# The antisymmetrised geminal power as a single determinant

## 1. Conventions and statement

An electron has coordinates $x=(\mathbf r,\sigma)$. The spin functions are $\alpha(\uparrow)=\beta(\downarrow)=1$ and $\alpha(\downarrow)=\beta(\uparrow)=0$. Set $\hbar=1$ and write

$$n=N_\downarrow\ge1,\qquad q=N_\uparrow,\qquad m=q-n\ge0,\qquad N=q+n .$$

A geminal is a two-electron function. The singlet geminal is

$$\Phi(x,x')=\phi(\mathbf r,\mathbf r')\,[\alpha(\sigma)\beta(\sigma')-\beta(\sigma)\alpha(\sigma')],\qquad \phi(\mathbf r,\mathbf r')=\phi(\mathbf r',\mathbf r),\tag{1}$$

so that $\Phi(x',x)=-\Phi(x,x')$. The $m$ unpaired electrons occupy orbitals $\chi_k$ with spin up. The functions $\phi$ and $\chi_k$ are square integrable; they need not be normalised or mutually orthogonal.

The antisymmetriser is taken without a prefactor:

$$\mathcal A F(x_1,\dots,x_N)=\sum_{P\in S_N}\operatorname{sgn}P\;F(x_{P(1)},\dots,x_{P(N)}).$$

Call the argument positions of $F$ slots. The antisymmetrised geminal power (AGP) is

$$\Psi=\mathcal A\left[\prod_{i=1}^{n}\Phi(x_i,x_{q+i})\prod_{k=1}^{m}\chi_k(\mathbf r_{n+k})\,\alpha(\sigma_{n+k})\right].\tag{2}$$

Pair $i$ occupies slots $i$ and $q+i$, and the unpaired orbitals occupy slots $n+1,\dots,q$. This choice fixes the overall sign.

The *reference component* $\Psi_{\rm ref}$ is the value of $\Psi$ with electrons $1,\dots,q$ spin up at $\mathbf u_1,\dots,\mathbf u_q$ and the others spin down at $\mathbf d_1,\dots,\mathbf d_n$. Define the $q\times q$ matrix

$$M_{ij}=\phi(\mathbf u_i,\mathbf d_j)\quad(j=1,\dots,n),\qquad M_{i,n+k}=\chi_k(\mathbf u_i)\quad(k=1,\dots,m).\tag{3}$$

Each up electron has a row. Each down electron and each unpaired orbital has a column.

**Result.**

$$\boxed{\Psi_{\rm ref}=2^n\,n!\;D,\qquad D(\mathbf u_1,\dots,\mathbf u_q;\mathbf d_1,\dots,\mathbf d_n)=\det M}\tag{4}$$

If $D$ is not the zero function, $\Psi$ is a spin eigenstate with

$$S=S_z=\frac m2=\frac{N_\uparrow-N_\downarrow}{2}.\tag{5}$$

For $m=0$ there are no orbital columns, $D=\det[\phi(\mathbf u_i,\mathbf d_j)]$, and the state is a singlet.

**One component fixes the state.** Every term of (2) has $q$ up spins and $n$ down spins, so $S_z\Psi=(m/2)\Psi$. There are $\binom Nn$ such spin assignments. By antisymmetry each component equals $\Psi_{\rm ref}$ up to a sign and a relabelling of positions. For a spin-free operator $H$ that is symmetric in the electrons, all assignments contribute equally to the expectation value. Hence (4) gives

$$\|\Psi\|^2=\binom Nn(2^nn!)^2\|D\|^2,\qquad \frac{\langle\Psi|H|\Psi\rangle}{\langle\Psi|\Psi\rangle}=\frac{\int D^*HD}{\int|D|^2},\tag{6}$$

where the integrals run over positions and are taken to exist. A Monte Carlo walk can therefore sample $|D|^2$ at fixed spin labels.

**Spin criterion.** Angular momentum algebra gives

$$\mathbf S^2=S_-S_++S_z(S_z+1),\qquad S_-=S_+^\dagger .\tag{7}$$

To prove (5) it suffices to show $S_+\Psi=0$.

## 2. First derivation: sorting the permutations

The method is to evaluate the $N!$ terms of (2) at the reference spin assignment.

**Step 1. Discard the terms that vanish by spin.** The factor $\Phi$ is zero for equal spins, and $\chi_k\alpha$ is zero for spin down. A permutation can contribute if it puts one up and one down electron into each pair and an up electron into each unpaired slot. All other terms are zero.

**Step 2. Orient the pairs.** Exchange the two electrons of one pair. Both $\operatorname{sgn}P$ and $\Phi$ change sign, so the term is unchanged. The $n$ exchanges are independent, and the remaining permutations fall into classes of $2^n$ equal terms.

From each class take the member with the up electron in slot $i$ and the down electron in slot $q+i$, for every $i\le n$. The spin bracket of (1) is then $+1$ in each pair. This member permutes the up electrons among slots $1,\dots,q$ by some $\rho\in S_q$, and the down electrons among the other slots by some $\tau\in S_n$. Its sign is $\operatorname{sgn}\rho\,\operatorname{sgn}\tau$, and every $(\rho,\tau)$ occurs once. Thus

$$\Psi_{\rm ref}=2^n\sum_{\tau\in S_n}\operatorname{sgn}\tau\sum_{\rho\in S_q}\operatorname{sgn}\rho\prod_{j=1}^n\phi(\mathbf u_{\rho(j)},\mathbf d_{\tau(j)})\prod_{k=1}^m\chi_k(\mathbf u_{\rho(n+k)}).\tag{8}$$

**Step 3. Sum over the up electrons.** At fixed $\tau$ the inner sum is the Leibniz formula for a $q\times q$ determinant. Its column $j\le n$ is $\phi(\mathbf u_i,\mathbf d_{\tau(j)})$ and its column $n+k$ is $\chi_k(\mathbf u_i)$. All pairs carry the same $\phi$, so this matrix is $M$ with its first $n$ columns permuted by $\tau$. The inner sum equals $\operatorname{sgn}\tau\,\det M$.

**Step 4. Sum over the down electrons.** The two signs multiply to one:

$$\Psi_{\rm ref}=2^n\sum_{\tau\in S_n}(\operatorname{sgn}\tau)^2\det M=2^n\,n!\;D .$$

This is (4). The factor $2^n$ counts the orientations of the pairs, and $n!$ counts their orderings.

**Step 5. Raise the spin.** The function $S_+\Psi$ is antisymmetric and has $q+1$ up spins, so one component again fixes it. Take electrons $1,\dots,q+1$ up at $\mathbf v_1,\dots,\mathbf v_{q+1}$ and the rest down at $\mathbf d_2,\dots,\mathbf d_n$.

The operator $S_+=\sum_i s_{+,i}$ turns $\beta$ into $\alpha$ for one electron at a time. The chosen component is therefore the sum, over $i=1,\dots,q+1$, of $\Psi$ with electron $i$ set to spin down. Moving that electron to slot $q+1$ restores the reference order and takes $q+1-i$ transpositions. By (4) the component equals $2^nn!\,W$, with

$$W=\sum_{i=1}^{q+1}(-1)^{q+1-i}\,D(\mathbf v_1,\dots,\widehat{\mathbf v}_i,\dots,\mathbf v_{q+1};\mathbf v_i,\mathbf d_2,\dots,\mathbf d_n).\tag{9}$$

The hat marks an omitted argument.

**Step 6. Cancel in pairs.** Form the $(q+1)\times(q-1)$ matrix whose row $l$ is

$$\big(\phi(\mathbf v_l,\mathbf d_2),\dots,\phi(\mathbf v_l,\mathbf d_n),\ \chi_1(\mathbf v_l),\dots,\chi_m(\mathbf v_l)\big).$$

Let $C_{li}=C_{il}$ be its determinant after rows $l$ and $i$ are deleted; an empty determinant is 1. Expand term $i$ of (9) along its first column, whose entries are $\phi(\mathbf v_l,\mathbf v_i)$. Electron $l$ stands in row $l$ if $l<i$ and in row $l-1$ if $l>i$. That determinant is therefore

$$\sum_{l<i}(-1)^{l+1}\phi(\mathbf v_l,\mathbf v_i)\,C_{li}+\sum_{l>i}(-1)^{l}\phi(\mathbf v_l,\mathbf v_i)\,C_{li}.$$

Insert this in (9). Each unordered pair of labels appears twice, with the same minor, opposite signs and exchanged arguments of $\phi$:

$$W=(-1)^q\sum_{l<i}(-1)^{l+i}\,\big[\phi(\mathbf v_l,\mathbf v_i)-\phi(\mathbf v_i,\mathbf v_l)\big]\,C_{li}.\tag{10}$$

Every bracket vanishes for symmetric $\phi$. So $S_+\Psi=0$, and (7) gives (5).

## 3. Second derivation: commutators of a pair operator

The method is to build the state in Fock space and remove the down electrons one at a time. Nothing from Section 2 is used.

**Step 1. Operators.** Let $f_1,\dots,f_L$ be orthonormal orbitals in which

$$\phi(\mathbf r,\mathbf r')=\sum_{a,b}g_{ab}f_a(\mathbf r)f_b(\mathbf r'),\qquad g_{ab}=g_{ba},\qquad \chi_k=\sum_a h_{ak}f_a .$$

The fermion operators obey $\{c_{a\sigma},c^\dagger_{b\sigma'}\}=\delta_{ab}\delta_{\sigma\sigma'}$. Any two creators anticommute, as do any two annihilators, and $c_{a\sigma}|0\rangle=0$. Define

$$\psi_\sigma(\mathbf r)=\sum_af_a(\mathbf r)\,c_{a\sigma},\qquad B^\dagger=\sum_{a,b}g_{ab}\,c^\dagger_{a\uparrow}c^\dagger_{b\downarrow},\qquad X_k^\dagger=\sum_ah_{ak}\,c^\dagger_{a\uparrow},$$

$$|\Theta\rangle=(B^\dagger)^n\,X_1^\dagger\cdots X_m^\dagger|0\rangle .\tag{11}$$

The operator $B^\dagger$ is quadratic in creators, so it commutes with every creator.

Write $\psi(x)=\psi_\sigma(\mathbf r)$. The *amplitude* of an $N$-electron state $|\Theta\rangle$ is $\langle0|\psi(x_N)\cdots\psi(x_1)|\Theta\rangle$, which is $\sqrt{N!}$ times its wavefunction. If $b_j^\dagger$ creates the spin orbital $b_j(x)$, then $\{\psi(x),b_j^\dagger\}=b_j(x)$, and

$$\langle0|\psi(x_N)\cdots\psi(x_1)\,b_1^\dagger\cdots b_N^\dagger|0\rangle=\det[b_j(x_i)]=\mathcal A\prod_jb_j(x_j).\tag{12}$$

To prove (12), anticommute $\psi(x_1)$ through to the vacuum. This gives the sum over $j$ of $(-1)^{j-1}b_j(x_1)$ times the amplitude with $b_j^\dagger$ removed. That is the Laplace expansion along the first row, and induction on $N$ completes the proof. The $b_j$ need not be orthogonal.

**Step 2. Identify the state.** By (12) and linearity, an antisymmetrised product of functions is the amplitude of the corresponding product of creators, taken in the same order. With $g$ symmetric, the geminal (1) corresponds to

$$\sum_{a,b}g_{ab}\,\big(c^\dagger_{a\uparrow}c^\dagger_{b\downarrow}-c^\dagger_{b\downarrow}c^\dagger_{a\uparrow}\big)=2B^\dagger .$$

So $2^n|\Theta\rangle$ has as amplitude the antisymmetrised product with the pairs in slots $(1,2),(3,4),\dots$ and the unpaired orbitals last. In (2) the slots occur instead in the order

$$1,\ q+1,\ 2,\ q+2,\ \dots,\ n,\ q+n,\ n+1,\ \dots,\ q .$$

Here $q+i$ stands before $n-i+m$ smaller labels. Summing over $i$ gives $n(n-1)/2+nm$ inversions. Hence

$$\Psi=\varepsilon\,2^n\,\langle0|\psi(x_N)\cdots\psi(x_1)|\Theta\rangle,\qquad\varepsilon=(-1)^{n(n-1)/2+nm}.\tag{13}$$

**Step 3. Remove one down electron.** The anticommutation rules give

$$[\psi_\downarrow(\mathbf d),B^\dagger]=-G^\dagger(\mathbf d),\qquad G^\dagger(\mathbf d)=\sum_{a,b}g_{ab}f_b(\mathbf d)\,c^\dagger_{a\uparrow}.$$

The operator $G^\dagger(\mathbf d)$ creates an up electron in the orbital $\phi(\,\cdot\,,\mathbf d)$. It commutes with $B^\dagger$, so for any positive integer $k$

$$[\psi_\downarrow(\mathbf d),(B^\dagger)^k]=-k\,G^\dagger(\mathbf d)\,(B^\dagger)^{k-1}.\tag{14}$$

Also, $\psi_\downarrow$ anticommutes with every $G^\dagger$ and $X^\dagger$ and annihilates the vacuum. Removing a down electron at $\mathbf d$ thus replaces one pair by an up electron whose orbital depends on $\mathbf d$.

**Step 4. Remove all of them.** Apply $\psi_\downarrow(\mathbf d_1)$ first, then $\psi_\downarrow(\mathbf d_2)$, and so on. The $j$-th operator passes $j-1$ factors $G^\dagger$ and then meets $n-j+1$ pairs. By (14) it contributes the factor $(-1)^j(n-j+1)$. After $n$ steps no pair is left:

$$\psi_\downarrow(\mathbf d_n)\cdots\psi_\downarrow(\mathbf d_1)|\Theta\rangle=(-1)^{n(n+1)/2}\,n!\;G^\dagger(\mathbf d_1)\cdots G^\dagger(\mathbf d_n)\,X_1^\dagger\cdots X_m^\dagger|0\rangle .\tag{15}$$

The right side is a single Slater determinant of $q$ up electrons. Its orbitals are $\phi(\,\cdot\,,\mathbf d_1),\dots,\phi(\,\cdot\,,\mathbf d_n),\chi_1,\dots,\chi_m$.

**Step 5. Remove the up electrons.** In the reference amplitude the $q$ up annihilators stand to the right of the $n$ down annihilators. Interchanging the two groups gives $(-1)^{nq}$. Now use (15), and then (12) for $q$ electrons, which yields $\det M$:

$$\langle0|\psi(x_N)\cdots\psi(x_1)|\Theta\rangle_{\rm ref}=(-1)^{nq+n(n+1)/2}\,n!\;D=\varepsilon\,n!\;D.\tag{16}$$

The last equality holds because $q=n+m$, so the two exponents of $-1$ differ by the even number $n(n+1)$. Insert (16) in (13). Since $\varepsilon^2=1$, the result is (4).

**Step 6. Spin.** In Fock space $S_+=\sum_ac^\dagger_{a\uparrow}c_{a\downarrow}$. Then $[S_+,c^\dagger_{b\downarrow}]=c^\dagger_{b\uparrow}$ and $[S_+,c^\dagger_{a\uparrow}]=0$. It follows that $[S_+,X_k^\dagger]=0$ and

$$[S_+,B^\dagger]=\sum_{a,b}g_{ab}\,c^\dagger_{a\uparrow}c^\dagger_{b\uparrow}=\sum_{a<b}(g_{ab}-g_{ba})\,c^\dagger_{a\uparrow}c^\dagger_{b\uparrow}=0.\tag{17}$$

So $S_+$ passes through every factor of (11) and annihilates the vacuum. Likewise $[S_z,B^\dagger]=0$ and $[S_z,X_k^\dagger]=\tfrac12X_k^\dagger$ give $S_z=m/2$. With (7), this proves (5).

## 4. What each route assumes

**Shared premises.**

- The electron numbers $N_\uparrow$ and $N_\downarrow$ are fixed. No Hamiltonian enters either proof.
- Each pair joins opposite spins, and each unpaired orbital has spin up. This gives $M$ one row per up electron.
- All pairs carry the same geminal. The first route uses this in Step 3, where $\tau$ merely reorders columns. The second uses it in the power rule (14).
- $D$ is not the zero function, as a spin quantum number requires a non-zero state. Linearly dependent $\chi_k$ violate this premise. So does a geminal of rank below $n$, because its $n$ columns are then linearly dependent.

**First route.** It uses the values of $\phi$ and $\chi_k$ at the electron positions, the Leibniz formula and the Laplace expansion. It needs no basis. Equations (4) and (10) hold point by point, also for a geminal that depends explicitly on $|\mathbf r-\mathbf r'|$. Square integrability is needed for the norms in (6) and plays no part in the algebra.

**Second route.** It uses the anticommutation rules, a vacuum, and a finite orthonormal basis that contains the $\chi_k$ and both arguments of $\phi$. A limit removes the last premise. Project $\phi$ and $\chi_k$ on the first $L$ members of a complete orthonormal set. The projected geminal is still symmetric, and the projections converge in norm. Each term of $\Psi$ or $D$ is a product of factors in separate variables, so it converges in norm too. At fixed $N$ the operator $S_+$ is bounded. Thus (4) and (5) pass to $L\to\infty$, with (4) holding almost everywhere.

**Where the symmetry of $\phi$ enters.** In both routes it makes the singlet (1) an antisymmetric pair function, and it makes (10) or (17) vanish. For a general $\phi=\phi_S+\phi_A$, split into symmetric and antisymmetric parts, replace (1) by

$$\phi(\mathbf r,\mathbf r')\,\alpha\beta-\phi(\mathbf r',\mathbf r)\,\beta\alpha=\phi_S\,(\alpha\beta-\beta\alpha)+\phi_A\,(\alpha\beta+\beta\alpha).\tag{18}$$

The first spin function in each product belongs to $x$ and the second to $x'$. This pair function is antisymmetric, equals $\phi(\mathbf u,\mathbf d)$ for spins up and down, and corresponds to $2B^\dagger$. Both proofs of (4) therefore go through. The term in $\phi_A$ is a triplet pair, and (7) now gives

$$\langle\mathbf S^2\rangle=\frac m2\left(\frac m2+1\right)+\frac{\|S_+\Psi\|^2}{\|\Psi\|^2}.\tag{19}$$

The determinant form thus holds without the symmetry of $\phi$, and the symmetry is a sufficient condition for pure spin. For $m\ge1$ it is not a necessary one. Adding $\chi_k(\mathbf r)w(\mathbf r')$ to $\phi$, with any orbital $w$, adds multiples of column $n+k$ to the geminal columns and leaves $D$ unchanged.

## 5. Two consequences

**Expansion in Slater determinants.** Let the basis be real and $g$ real and symmetric. An orthogonal change of basis gives $\phi=\sum_a\lambda_af_a(\mathbf r)f_a(\mathbf r')$. Then $M=UK$. Row $i$ of the $q\times(L+m)$ matrix $U$ lists all $f_a(\mathbf u_i)$ and all $\chi_k(\mathbf u_i)$. The matrix $K$ is block diagonal, with the $L\times n$ block $\lambda_af_a(\mathbf d_j)$ and the $m\times m$ unit matrix.

Apply the Cauchy–Binet formula. A $q\times q$ minor of $K$ vanishes unless it contains the last $m$ rows, so

$$D=\sum_{|I|=n}\Big(\prod_{a\in I}\lambda_a\Big)\det[f_{a\in I},\chi_1,\dots,\chi_m]_{\mathbf u}\;\det[f_{a\in I}]_{\mathbf d}.\tag{20}$$

Here $I$ runs over the $n$-element subsets of $\{1,\dots,L\}$, and the subscripts name the positions that label the rows. One $q\times q$ determinant sums $\binom Ln$ configurations, whose coefficients are products of the $\lambda_a$. If just $n$ of the $\lambda_a$ are non-zero, one term remains: the restricted open-shell determinant.

**One-electron moves.** Moving up electron $i$ changes row $i$ of $M$. Moving down electron $j$ changes column $j$. The cofactors of the changed line stay the same, and for $D\ne0$ they are $D\,(M^{-1})_{ji}$. With primes for values after the move,

$$\frac{D'}{D}=\sum_{j=1}^{q}M'_{ij}(M^{-1})_{ji}\quad(\text{up}),\qquad\frac{D'}{D}=\sum_{i=1}^{q}(M^{-1})_{ji}M'_{ij}\quad(\text{down}).\tag{21}$$

Given $M^{-1}$ and the new line, the ratio needed for a Metropolis step takes $q$ multiplications, whatever the number of terms in (20).

## 6. Lithium with one unpaired orbital

**The determinant.** For Li take $N_\uparrow=2$ and $N_\downarrow=1$, so $n=m=1$. Of the six permutations in (2), two put the down electron in the unpaired slot and vanish. The other four form two classes of two equal terms, and $\Psi_{\rm ref}=2D$ with

$$D(\mathbf u_1,\mathbf u_2;\mathbf d)=\begin{vmatrix}\phi(\mathbf u_1,\mathbf d)&\chi(\mathbf u_1)\\ \phi(\mathbf u_2,\mathbf d)&\chi(\mathbf u_2)\end{vmatrix}.\tag{22}$$

Equation (9) becomes

$$W=D(\mathbf v_2,\mathbf v_3;\mathbf v_1)-D(\mathbf v_1,\mathbf v_3;\mathbf v_2)+D(\mathbf v_1,\mathbf v_2;\mathbf v_3).\tag{23}$$

The coefficient of $\chi(\mathbf v_3)$ in $W$ is $\phi(\mathbf v_2,\mathbf v_1)-\phi(\mathbf v_1,\mathbf v_2)$, and the other two follow by cyclic permutation. For symmetric $\phi$ all three vanish, and $S=1/2$.

**A model trial function.** Use atomic units, with the nucleus at the origin. Take

$$s=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r},\qquad p_\mu=\sqrt{\frac{\gamma^5}{\pi}}\;r_\mu\,e^{-\gamma r}\quad(\mu=x,y,z),\qquad\chi=N_\chi(1-\kappa r)\,e^{-\eta r}.$$

The overlap $\langle s|\chi\rangle$ is proportional to $\zeta+\eta-3\kappa$, and the $p_\mu$ are orthogonal to $s$ and $\chi$ by parity. The five orbitals are orthonormal for

$$\kappa=\frac{\zeta+\eta}{3},\qquad N_\chi^2=\frac{\eta^5}{\pi(\eta^2-3\kappa\eta+3\kappa^2)}.$$

The geminal is

$$\phi(\mathbf r,\mathbf r')=s(r)s(r')+\lambda\sum_\mu p_\mu(\mathbf r)p_\mu(\mathbf r')=s(r)s(r')+\lambda\frac{\gamma^5}{\pi}\,\mathbf r\cdot\mathbf r'\,e^{-\gamma(r+r')}.\tag{24}$$

The assumed model parameters are $\zeta$ = 2.7, $\gamma$ = 4 and $\eta$ = 0.7, all in inverse bohr, and $\lambda$ = −0.03. They give $\kappa$ = 1.13 and $N_\chi$ = 0.165 in atomic units. All numbers below belong to this model.

The geminal is symmetric, and $D$ is invariant under a common rotation or inversion of all positions. The state is therefore $^2S$ with even parity. By (20),

$$D=s(\mathbf d)\det[s,\chi]_{\mathbf u}+\lambda\sum_\mu p_\mu(\mathbf d)\det[p_\mu,\chi]_{\mathbf u}.$$

The $2\times2$ determinant (22) thus contains four Slater determinants. Before the factor $\lambda$ is applied they are orthogonal and of equal norm. The three $p^2$ terms together have the weight $3\lambda^2/(1+3\lambda^2)$, which is 0.269 %.

**The node.** Put both up electrons at the same radius $r$, and write $r_d=|\mathbf d|$. The $ss$ term cancels in (22), leaving

$$D=\lambda\frac{\gamma^5}{\pi}\,\chi(r)\,e^{-\gamma(r+r_d)}\,(\mathbf u_1-\mathbf u_2)\cdot\mathbf d .\tag{25}$$

For $\lambda=0$ the whole surface $|\mathbf u_1|=|\mathbf u_2|$ is nodal, wherever the down electron is. For $\lambda\ne0$ the node depends on $\mathbf d$.

As an example, fix $\mathbf u_2$ on the $y$ axis at 1.2 bohr and move $\mathbf u_1$ along the positive $x$ axis. Place $\mathbf d$ on the $x$ axis at a distance of 0.5 bohr from the nucleus. Solving $D=0$ near equal radii gives:

| Geminal | Position of $\mathbf d$ | Radius of $\mathbf u_1$ at the node (bohr) |
|---|---|---|
| $\lambda=0$ | either side | 1.2 |
| $\lambda$ = −0.03 | positive $x$ | 1.179 |
| $\lambda$ = −0.03 | negative $x$ | 1.219 |

A positive Jastrow factor that is symmetric in all three positions commutes with the spin operators and leaves the zeros of $D$ in place. The parameter $\lambda$ moves the zeros while keeping $S=1/2$. It thereby changes the boundary condition of a fixed-node diffusion Monte Carlo calculation, which such a factor cannot do.

The node moves farthest when the down electron is at $r_d=1/(\gamma-\zeta)$ = 0.77 bohr, where the ratio of its $p$ and $s$ orbitals peaks. The plot shows the radius of $\mathbf u_1$ at the node against $r_d$, for $\lambda$ = −0.03 and with $\mathbf u_2$ held on the $y$ axis at 1.2 bohr. The node shifts inwards for $\mathbf d$ on the positive $x$ axis and outwards for $\mathbf d$ on the negative one, and it returns to its $\lambda=0$ position as $\mathbf d$ approaches the nucleus or moves far away.

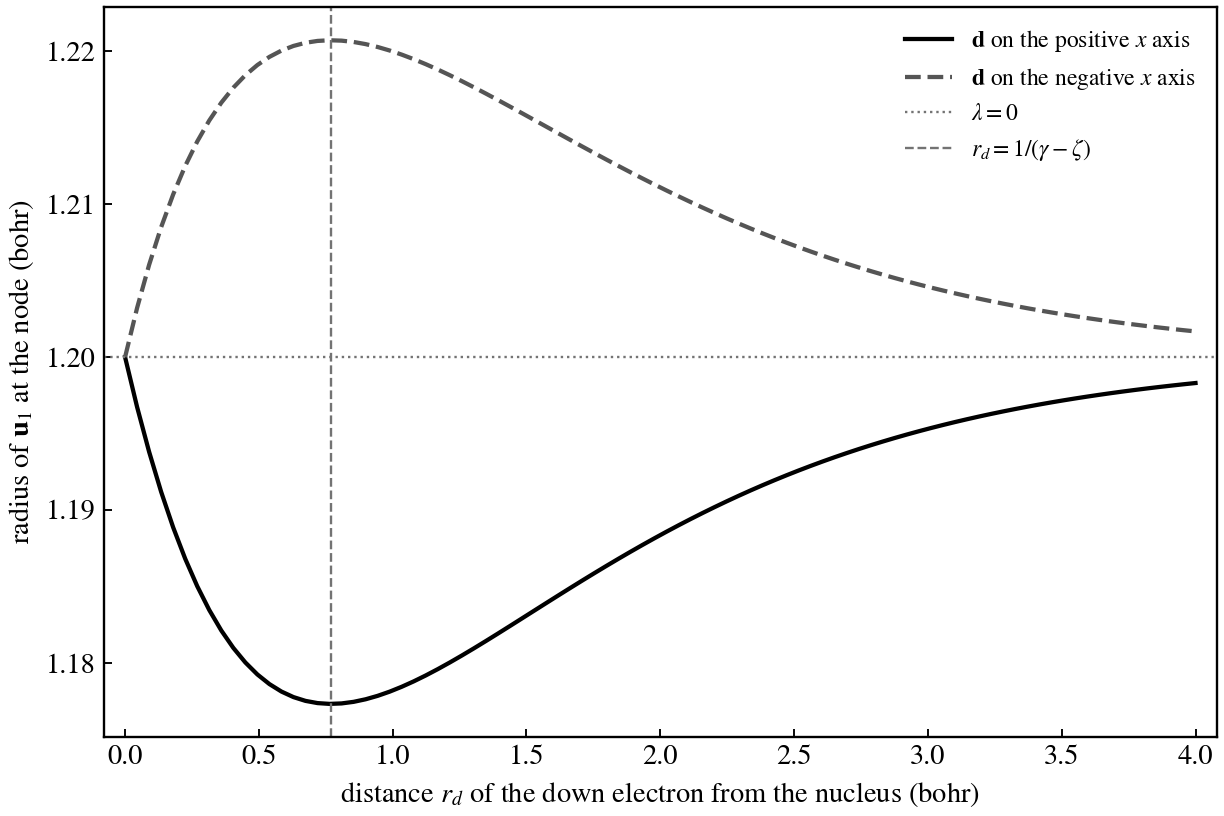

**An unsymmetric geminal.** Give the down electron its own core orbital $t$, of the same form as $s$ but with the assumed exponent $\zeta'$ = 2 inverse bohr. Set $\phi=s(r)t(r')$ in (18). Then

$$D=t(\mathbf d)\det[s,\chi]_{\mathbf u},\qquad W=\det[s,\chi,t]_{\mathbf v},$$

because (23) is the expansion of this $3\times3$ determinant along its last column.

The squared norm of a determinant of $k$ orbitals is $k!$ times the determinant of their overlap matrix. So $\|D\|^2=2$ and $\|W\|^2=6\delta$, with

$$\delta=1-\langle s|t\rangle^2-\langle\chi|t\rangle^2 .$$

The state $\Psi$ has three spin assignments and $S_+\Psi$ has one. Equation (19) gives

$$\langle\mathbf S^2\rangle=\frac34+\frac{\|W\|^2}{3\|D\|^2}=\frac34+\delta .\tag{26}$$

The radial integrals are

$$\langle s|t\rangle=\frac{8(\zeta\zeta')^{3/2}}{(\zeta+\zeta')^3},\qquad\langle\chi|t\rangle=8N_\chi\sqrt{\pi\zeta'^3}\;\frac{\zeta'-\zeta}{(\eta+\zeta')^4}.$$

Their values are 0.9669 and −0.0872, so $\langle\mathbf S^2\rangle$ = 0.807. Three electrons have $S(S+1)=3/4$ or $15/4$. The quartet weight is therefore $\delta/3$, here 1.92 %.

Now symmetrise the geminal to $\phi=s(r)t(r')+t(r)s(r')$. For $n=1$, $W$ is linear in $\phi$, so

$$W=\det[s,\chi,t]_{\mathbf v}+\det[t,\chi,s]_{\mathbf v}=0 .$$

The trial function keeps two different core orbitals, is still the single $2\times2$ determinant (22), and is a pure doublet.